Small-polaron current in a WO₃ memory film: how it responds to heat, bias, thickness and barrier

The question

A model WO₃ film in a resistive memory cell conducts by hopping of small polarons with activation energy Eₐ = 0.15 eV at T = 250 K. The film is 10 nm thick and carries 1 V. One condition at a time is then changed:

1. The temperature rises to 300 K.
2. The voltage rises to 2 V.
3. The thickness grows to 12 nm at the original voltage.
4. The activation energy grows to 0.17 eV.
5. The voltage rises to 5 V. How does the response to heating change?

Does the current density rise or fall in each case, and by what factor?

Premises and conventions

The hop length along the field is a = 0.5 nm, the electronic coupling between neighbouring sites is J = 5 meV, and the carrier density is n = 10²⁰ cm⁻³. These three values are assumed, so the numerical results belong to the model film. All three stay fixed in every change.

The sites are identical and form a cubic lattice of spacing a with one axis along the field. The field is uniform, and the whole voltage V drops across the film thickness L. The symbol q is the positive elementary charge, and k is the Boltzmann constant. A hop in the direction favoured by the field lowers the carrier's energy by

D = q V a / L.

A hop the other way raises it by D. At the starting point D = 50 meV and kT = 21.5 meV. The fraction of occupied sites is n a³ = 0.0125. The target site of each hop is taken as empty.

The lattice vibrations are treated as classical, and J is taken as small enough for the golden rule. This is the nonadiabatic Marcus-Holstein limit.

From one hop to the current

Let y be a dimensionless lattice coordinate. At y = 0 the lattice is relaxed around a carrier on the initial site, and at y = 1 around a carrier on the final site. With reorganisation energy λ, the two energies for a favoured hop are

U₁ = λ y²
U₂ = λ (y − 1)² − D.

At D = 0 the curves cross at y = 1/2, at a height λ/4 above the minimum. This height is the activation energy, so λ = 4Eₐ.

The golden rule gives the rate as (2π/ħ) J² times the probability density of finding U₂ − U₁ = 0. The gap is U₂ − U₁ = λ(1 − 2y) − D. In thermal equilibrium on the initial site, y has a Gaussian distribution with mean 0 and variance kT/(2λ). The gap therefore has mean λ − D and variance 2λkT, and its density at zero gives

k₊ = (2π/ħ) J² (4πλkT)^(−1/2) exp[−(λ − D)²/(4λkT)].

The opposite hop has D replaced by −D, which gives k₋. Inserting λ = 4Eₐ and expanding the squares,

(4Eₐ ∓ D)²/(16EₐkT) = Eₐ/kT ∓ D/(2kT) + D²/(16EₐkT).

The terms linear in D differ in sign between the two directions, and their exponentials combine into a hyperbolic sine. The net rate is

Γ = k₊ − k₋ = (J²/ħ) [π/(EₐkT)]^(1/2) exp(−Eₐ/kT) exp[−D²/(16EₐkT)] sinh[D/(2kT)].

Each carrier drifts at the mean velocity aΓ. Sideways hops have equal rates in opposite directions and add nothing to the current. Hence

j = q n a Γ.

For the starting film, Γ = 1.54 × 10⁹ s⁻¹ and j = 1230 A/cm². The changes below are expressed as ratios of current densities, so J and n cancel.

Two sensitivities

Two logarithmic slopes make the predictions quick. The first is the apparent activation energy at fixed voltage:

E* = −d ln j / d(1/kT) = Eₐ + D²/(16Eₐ) − kT/2 − (D/2) coth[D/(2kT)].

As D goes to zero, the last term tends to −kT, so E* tends to Eₐ − 3kT/2.

The second is the local exponent of the current-voltage curve:

s = d ln j / d ln V = [D/(2kT)] coth[D/(2kT)] − D²/(8EₐkT).

Since coth exceeds 1 for positive arguments, s is positive whenever 0 < D ≤ 4Eₐ. At the starting point E* = 0.110 eV and s = 1.32.

Change 1: heating from 250 K to 300 K

Reasoning. Heating acts on four factors. The Arrhenius factor and the factor with D² grow. The prefactor T^(−1/2) and the hyperbolic sine shrink. The slope E* settles the contest: it is positive, so the current rises.

The size follows from E* multiplied by the change in 1/kT. On heating, both −kT/2 and −(D/2) coth[D/(2kT)] become more negative, so E* falls. Its value at the lower temperature therefore gives an upper bound on the ratio, 2.34, and its value at the higher temperature gives a lower bound, 2.25.

Calculation. The factors are:

Prefactor: 0.913
Arrhenius factor: 3.19
Factor with D²: 1.01
Hyperbolic sine: 0.782

Their product is

j(new)/j(old) = 2.30.

The current rises by this factor, which lies between the two bounds. The Arrhenius factor with Eₐ alone would overstate the rise, because the prefactor and the hyperbolic sine take part of it back.

Change 2: raising the voltage from 1 V to 2 V

Reasoning. D doubles and remains below 4Eₐ, so s is positive and the current rises. With the exponent held at its initial value 1.32, doubling the voltage would multiply the current by 2^s = 2.49. The exponent at the final voltage is 1.98, which would give 3.94. A factor between these two is expected, and it exceeds the factor 2 of an ohmic film.

Calculation. The hyperbolic sine grows by a factor 3.50. The factor with D² changes by 0.865, which reduces the gain. Together,

j(new)/j(old) = 3.03.

The temperature and Eₐ are unchanged, so the Arrhenius factor and the prefactor cancel in this ratio.

Change 3: thickening the film from 10 nm to 12 nm

Reasoning. The voltage is fixed, so a thicker film has a weaker field and a smaller D. The current density falls. Since D depends on V/L, thickening acts exactly like lowering the voltage by the same ratio. The initial exponent gives the estimate

(L(old)/L(new))^s = 0.787.

In an ohmic film the ratio would be 0.833. Because s exceeds 1 here, the hopping current should fall further than that.

Calculation. D drops to 41.7 meV, and the complete expression gives

j(new)/j(old) = 0.793.

The reduction is 20.7 percent. For a fixed electrode area, the total current changes by the same factor.

Change 4: raising the activation energy from 0.15 eV to 0.17 eV

Reasoning. A larger Eₐ makes thermal crossing less likely and also reduces the prefactor. It has one opposing effect: it weakens the suppression by the factor exp[−D²/(16EₐkT)]. The combined slope is

d ln j / dEₐ = −1/(2Eₐ) − (1/kT) [1 − D²/(16Eₐ²)].

For D < 4Eₐ the bracket is positive, so the slope is negative and the current falls. Multiplying the initial slope by the increase in Eₐ and taking the exponential predicts a ratio of 0.372.

Calculation. With D and T fixed,

j(new)/j(old) = [Eₐ(old)/Eₐ(new)]^(1/2) exp(−ΔEₐ/kT) exp{(D²/(16kT)) [1/Eₐ(old) − 1/Eₐ(new)]} = 0.373.

Here ΔEₐ is the increase in activation energy.

The voltage can restore the original current. Keeping the new activation energy and solving for equal current densities gives V = 1.86 V. The solution is unique for D ≤ 4Eₐ, because j rises with V throughout that range.

Change 5: the response to heating at 5 V

Reasoning. A favoured hop has the barrier

B = (4Eₐ − D)²/(16Eₐ).

For D < 4Eₐ, a larger voltage lowers B. Raising the voltage to 5 V reduces it from 0.126 eV to 0.0510 eV. In terms of B, the apparent activation energy is

E* = B − kT/2 − (D/2) {coth[D/(2kT)] − 1}.

The last term accounts for the opposite hops. At 5 V and 250 K it amounts to 0.0023 meV, and E* is 0.0403 eV. This is below the value 0.110 eV at the original voltage. The same heating should therefore raise the current by a smaller factor. Using the initial E* as before gives an upper bound of 1.37.

Calculation. Heating from 250 K to 300 K at 5 V gives

j(hot)/j(cold) = 1.35.

At 1 V the corresponding factor was 2.30. Heating still raises the current, but the stronger field has made the current less sensitive to temperature.

Change 5 appears as a narrowing gap between the current-voltage curves at 250 K and 300 K, drawn for Eₐ = 0.15 eV and L = 10 nm with a, J and n as assumed above. On the logarithmic current axis, the vertical distance between the curves represents the heating factor. It is clearly smaller at 5 V than at 1 V, although the current itself is much larger there.

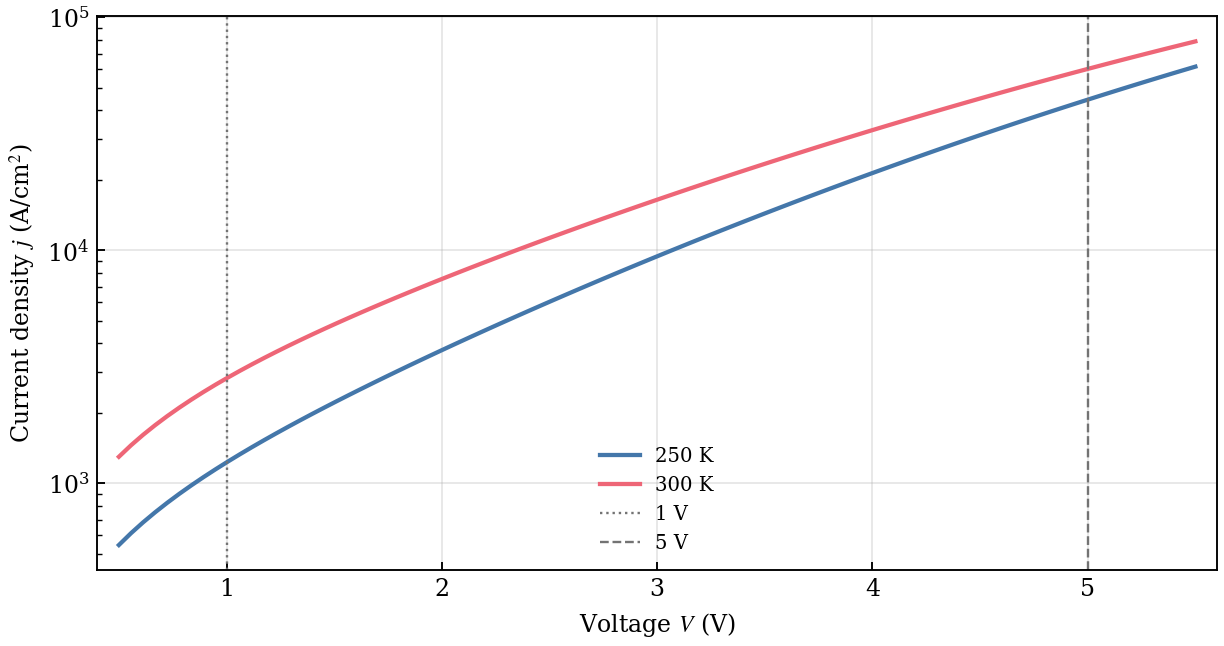

The answers together

Heating to 300 K: the current density rises, factor 2.30.
Voltage to 2 V: it rises, factor 3.03.
Thickness to 12 nm: it falls, factor 0.793.
Activation energy to 0.17 eV: it falls, factor 0.373.
Heating to 300 K at 5 V: it rises, factor 1.35.

Among the four single changes from the starting point, doubling the voltage changes ln j the most. The increase in Eₐ comes second, heating third and thickening last. This order belongs to the chosen step sizes. 